## Size-independent threshold for plastic abrasion by embedded particles

A hard sphere is pressed into a metal film by a polishing pad that has yielded around it. The load on the sphere and the load that starts plastic flow in the film both grow as the square of the radius. Their ratio therefore contains no particle size, and the onset of plastic flow becomes a condition on the pad hardness.

### Premises and conventions

Tensile stress is positive, the $z$ axis points into the film, and pressures are measured relative to the slurry pressure. The model rests on these premises.

1. The abrasive is an elastic sphere of radius $R$ that does not yield.
2. The pad covers the hemisphere facing away from the film. It has yielded at every point of that surface and exerts there a uniform normal pressure $H_p$, the pad hardness, without shear traction.
3. The film is a homogeneous, isotropic, elastic half-space with Young's modulus $E_f$, Poisson ratio $\nu$ ($0\le\nu\le 1/2$) and uniaxial yield stress $Y$. It yields by the von Mises criterion.
4. The contact between sphere and film is free of friction and adhesion. Its radius $a$ satisfies $a\ll R$, so that Hertz theory applies.
5. The pad pressure and the contact pressure are the only loads on the sphere along $z$, and they balance.

With $E_s$ and $\nu_s$ for the sphere, the contact modulus $E^*$ is defined by

$$\frac{1}{E^*}=\frac{1-\nu^2}{E_f}+\frac{1-\nu_s^2}{E_s}. \tag{1}$$

"Threshold" means the first plastic strain anywhere in the film. In this model plastic abrasion requires that the threshold be passed; the amount of material removed is a separate question.

### Load delivered by the pad

Let $\theta$ be the polar angle on the sphere, measured from the pole farthest from the film. A ring of the covered surface has area $2\pi R^2\sin\theta\,d\theta$, and its pressure has the component $H_p\cos\theta$ towards the film. Hence

$$F=\int_0^{\pi/2}H_p\cos\theta\;2\pi R^2\sin\theta\,d\theta=\pi R^2H_p. \tag{2}$$

The load is the hardness times the projected area of the sphere.

### Load and peak pressure in the Hertz contact

Take the pressure distribution

$$p(r)=p_0\sqrt{1-r^2/a^2},\qquad r\le a. \tag{3}$$

A point force $P$ on an elastic half-space displaces the surface at distance $\ell$ by $(1-\nu^2)P/(\pi E_f\ell)$, which is Boussinesq's result. Since $a\ll R$, the sphere is treated as a half-space too, and the two displacements add up to $P/(\pi E^*\ell)$.

To sum the contributions at a point with $r<a$, use polar coordinates $(\ell,\varphi)$ centred on that point. The area element $\ell\,d\ell\,d\varphi$ cancels the factor $1/\ell$, which leaves the integral of $p$ along rays. Two opposite rays form a chord of half-length $L$, with $L^2=a^2-r^2\sin^2\varphi$. Along the chord the pressure is $(p_0/a)\sqrt{L^2-x^2}$, where $x$ is measured from the chord's midpoint. Its integral is $\pi p_0L^2/(2a)$. Therefore

$$u(r)=\frac{1}{\pi E^*}\int_0^{\pi}\frac{\pi p_0}{2a}\left(a^2-r^2\sin^2\varphi\right)d\varphi
=\frac{\pi p_0}{4E^*a}\left(2a^2-r^2\right). \tag{4}$$

If the bodies approach by $\delta$, contact requires $u(r)=\delta-r^2/(2R)$, because the sphere's profile is $r^2/(2R)$ for $r\ll R$. Equating the coefficients of $r^2$ gives

$$a=\frac{\pi p_0R}{2E^*}. \tag{5}$$

The constant terms fix $\delta$. The total load is

$$F=\int_0^a p(r)\,2\pi r\,dr=\frac{2}{3}\pi a^2p_0. \tag{6}$$

Inserting (5) into (6) yields

$$F=\frac{\pi^3R^2p_0^3}{6E^{*2}}. \tag{7}$$

At a fixed peak pressure the load is proportional to $R^2$.

### Stress beneath the contact

The elastic field below the pressure (3) is Huber's solution. Measure lengths in units of $a$ and introduce $s\ge0$ and $0\le q\le1$ through

$$z=sq,\qquad r^2=(1+s^2)(1-q^2).$$

The contact area is $s=0$, the free surface is $q=0$, and the axis is $q=1$. With

$$A=\frac{1-2\nu}{3}\,\frac{1+q+q^2}{(1+s^2)(1+q)},\qquad T=s\arctan\frac1s,$$

the stresses are

$$\begin{aligned}
\frac{\sigma_r}{p_0}&=A+\frac{q^3}{s^2+q^2}+q\left[\frac{(1-\nu)s^2}{1+s^2}+(1+\nu)T-2\right],\\
\frac{\sigma_\theta}{p_0}&=-A-q\left[2\nu+\frac{(1-\nu)s^2}{1+s^2}-(1+\nu)T\right],\\
\frac{\sigma_z}{p_0}&=-\frac{q^3}{s^2+q^2},\qquad
\frac{\tau_{rz}}{p_0}=-\frac{s\,q^2\sqrt{1-q^2}}{(s^2+q^2)\sqrt{1+s^2}}.
\end{aligned} \tag{8}$$

At $s=0$ these give $\tau_{rz}=0$ and $\sigma_z=-p_0q=-p_0\sqrt{1-r^2}$, the imposed pressure. At $q=0$ with $s>0$ both surface tractions vanish.

On the axis, $q=1$ and $s=z/a\equiv\zeta$. The shear stress vanishes, and (8) reduces to

$$\frac{\sigma_r}{p_0}=\frac{\sigma_\theta}{p_0}=\frac{1}{2(1+\zeta^2)}-(1+\nu)\left(1-\zeta\arctan\frac1\zeta\right),\qquad
\frac{\sigma_z}{p_0}=-\frac{1}{1+\zeta^2}. \tag{9}$$

With two equal principal stresses the von Mises stress is $|\sigma_r-\sigma_z|$. Write $\sigma_r-\sigma_z=p_0D(\zeta)$, where

$$D(\zeta)=\frac{3}{2(1+\zeta^2)}-(1+\nu)\left(1-\zeta\arctan\frac1\zeta\right). \tag{10}$$

### The axial maximum

Differentiation of (10) gives

$$D'(\zeta)=(1+\nu)\left[\arctan\frac1\zeta-\frac{\zeta}{1+\zeta^2}\right]-\frac{3\zeta}{(1+\zeta^2)^2}. \tag{11}$$

The bracket equals $\int_\zeta^\infty 2\,dt/(1+t^2)^2$, since both expressions vanish at infinity and have the same derivative. Substituting $t=\zeta w$ brings (11) into the form

$$D'(\zeta)=\frac{3\zeta(1+\nu)}{(1+\zeta^2)^2}\left[h(\zeta)-\frac{1}{1+\nu}\right],\qquad
h(\zeta)=\frac23\int_1^\infty\left(\frac{1+\zeta^2}{1+\zeta^2w^2}\right)^2dw. \tag{12}$$

For each $w>1$ the integrand falls as $\zeta$ rises, so $h$ decreases strictly. It diverges for $\zeta\to0$ and tends to $\frac23\int_1^\infty w^{-4}dw=\frac29$ for $\zeta\to\infty$. Because $1/(1+\nu)\ge\frac23>\frac29$, the derivative $D'$ has one zero $\zeta_m$, at which it changes from positive to negative.

Thus $D$ starts at $\frac12-\nu\ge0$, rises to a single maximum at $\zeta_m$, and then falls towards zero. It is positive for all $\zeta>0$, so the absolute value can be dropped. Define

$$\kappa(\nu)=\frac{1}{D(\zeta_m)}. \tag{13}$$

The axis reaches yield when $p_0=\kappa Y$. For $\nu=$ 0.3, $\kappa$ is 1.6 to two figures.

It remains to compare the axis with the rest of the film. The von Mises stress follows from

$$\sigma_{\rm vM}^2=\tfrac12\left[(\sigma_r-\sigma_\theta)^2+(\sigma_\theta-\sigma_z)^2+(\sigma_z-\sigma_r)^2\right]+3\tau_{rz}^2. \tag{14}$$

Evaluate (14) with (8) at $q=j/10$, $j=0,\dots,10$, and $s=t/(1-t)$, $t=(i+\frac12)/20$, $i=0,\dots,19$. For $\nu=$ 0.3, and for the Poisson ratio used in the illustration below, no point of this grid exceeds the axial maximum. To the resolution of the grid, first yield in these two cases therefore lies on the axis at depth $\zeta_ma$, beneath the surface.

### The threshold

Setting $p_0=\kappa Y$ in (7) gives the load at first yield,

$$F_Y=\frac{\pi^3R^2(\kappa Y)^3}{6E^{*2}}. \tag{15}$$

Up to this load the film is elastic, so the use of the elastic field to locate the onset is consistent. As the pad is pressed on, the load on the sphere rises from zero to the value (2). The onset is passed if $\pi R^2H_p>F_Y$. Dividing by $\pi R^2$ gives

$$\boxed{\,H_p>H_{\rm th}=\frac{\pi^2(\kappa Y)^3}{6E^{*2}}\,} \tag{16}$$

The radius has cancelled. For $\nu=$ 0.3, the factor $\kappa Y$ is 1.6 $Y$ to two figures.

### Consequences

**Why the size cancels.** Equations (2) and (15) give

$$\frac{F}{F_Y}=\frac{H_p}{H_{\rm th}}.$$

The pad converts a larger sphere into a proportionally larger projected area, and the contact at first yield grows by the same factor. If each sphere instead carried a prescribed force $F_0$ independent of its size, (15) would give $F_0/F_Y\propto R^{-2}$, and small spheres would cause yield first.

The pad load $F$ and a prescribed force $F_0$ are compared with the load at first yield $F_Y$ as the sphere radius varies, for the silica sphere on copper treated below, with $\kappa=$ 1.67, $E^*=$ 48.1 GPa and the assumed values $Y=$ 50 MPa and $H_p=$ 50 MPa. On the logarithmic axes $F$ and $F_Y$ are parallel lines, so their ratio is the same at every radius. The constant force, chosen here to equal $F_Y$ at $R=$ 10 µm, exceeds the yield load only for smaller spheres.

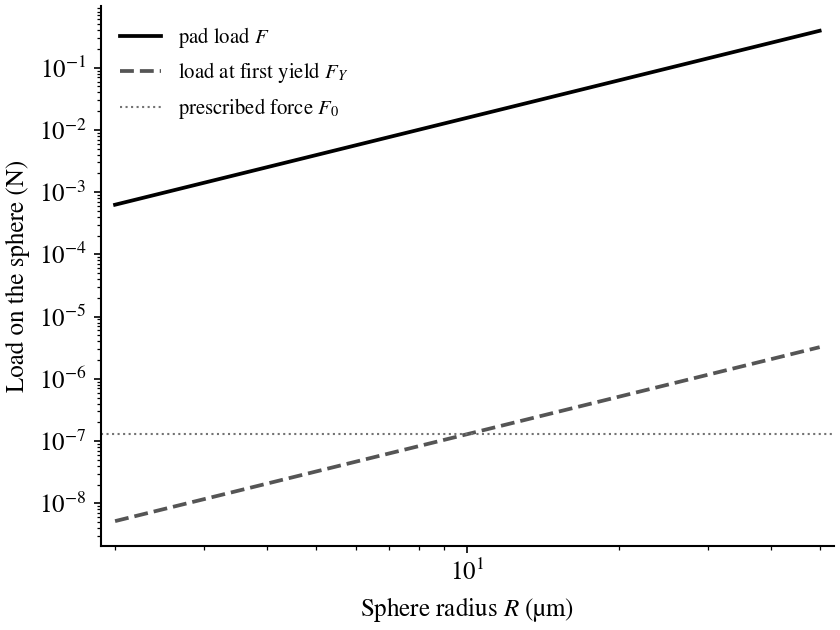

**Leverage of the projected area.** At first yield, (5) gives

$$\frac{a_Y}{R}=\frac{\pi\kappa Y}{2E^*}, \tag{17}$$

and the threshold can be written as

$$H_{\rm th}=\frac23\kappa Y\left(\frac{a_Y}{R}\right)^2. \tag{18}$$

The factor $\frac23\kappa Y$ is the mean contact pressure at onset. The pad acts on the area $\pi R^2$ and the film on $\pi a_Y^2$, so the pad needs a pressure smaller by the ratio of these areas.

**Partial cover.** If the yielded pad covers the sphere from the pole to an angle $\theta_0\le\pi/2$, the upper limit in (2) becomes $\theta_0$ and $F=\pi R^2H_p\sin^2\theta_0$. The right side of (16) is then divided by $\sin^2\theta_0$. Size independence survives if $\theta_0$ is the same for all radii.

**Sensitivity.** At fixed $\nu$, (16) implies

$$\frac{dH_{\rm th}}{H_{\rm th}}=3\,\frac{dY}{Y}-2\,\frac{dE^*}{E^*}.$$

A small relative rise in yield stress raises the threshold by three times that relative amount, while a stiffer contact lowers it.

### Illustration: a silica sphere on annealed copper

The elastic constants of copper at room temperature are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa (compiled values, Blaschke). The model replaces the cubic crystal by an isotropic solid with the Voigt–Reuss–Hill moduli

$$B=\frac{C_{11}+2C_{12}}{3},\qquad
G=\frac12\left[\frac{C_{11}-C_{12}+3C_{44}}{5}+\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}\right],$$

$$E_f=\frac{9BG}{3B+G},\qquad \nu=\frac{3B-2G}{2(3B+G)}.$$

They give $E_f=$ 128 GPa and $\nu=$ 0.345. Equations (11) and (13) then yield $\zeta_m=$ 0.496 and $\kappa=$ 1.67.

The remaining material parameters are assumed: a yield stress $Y=$ 50 MPa for the annealed film, $E_s=$ 70 GPa and $\nu_s=$ 0.17 for the silica sphere, and a pad hardness $H_p=$ 50 MPa. From (1), $E^*=$ 48.1 GPa, and (16) gives

$H_{\rm th}=$ 411 Pa.

The assumed pad hardness exceeds this threshold by a factor of 1.2 × 10⁵, so the model film yields.

The contact radius at onset tests the continuum premise. By (17), $a_Y/R=$ 0.00272. Let the continuum description require $a_Y$ to be at least an assumed length of 5 nm. The radius must then be at least 1.84 µm. A sphere with $R=$ 2.5 µm meets this requirement, with $a_Y=$ 6.80 nm. Doubling its radius doubles $a_Y$, quadruples both $F$ and $F_Y$, and leaves $H_{\rm th}$ unchanged. For radii below the stated minimum, the cancellation of $R$ in (16) remains an algebraic property of the model, but its continuum requirement at first yield is no longer met.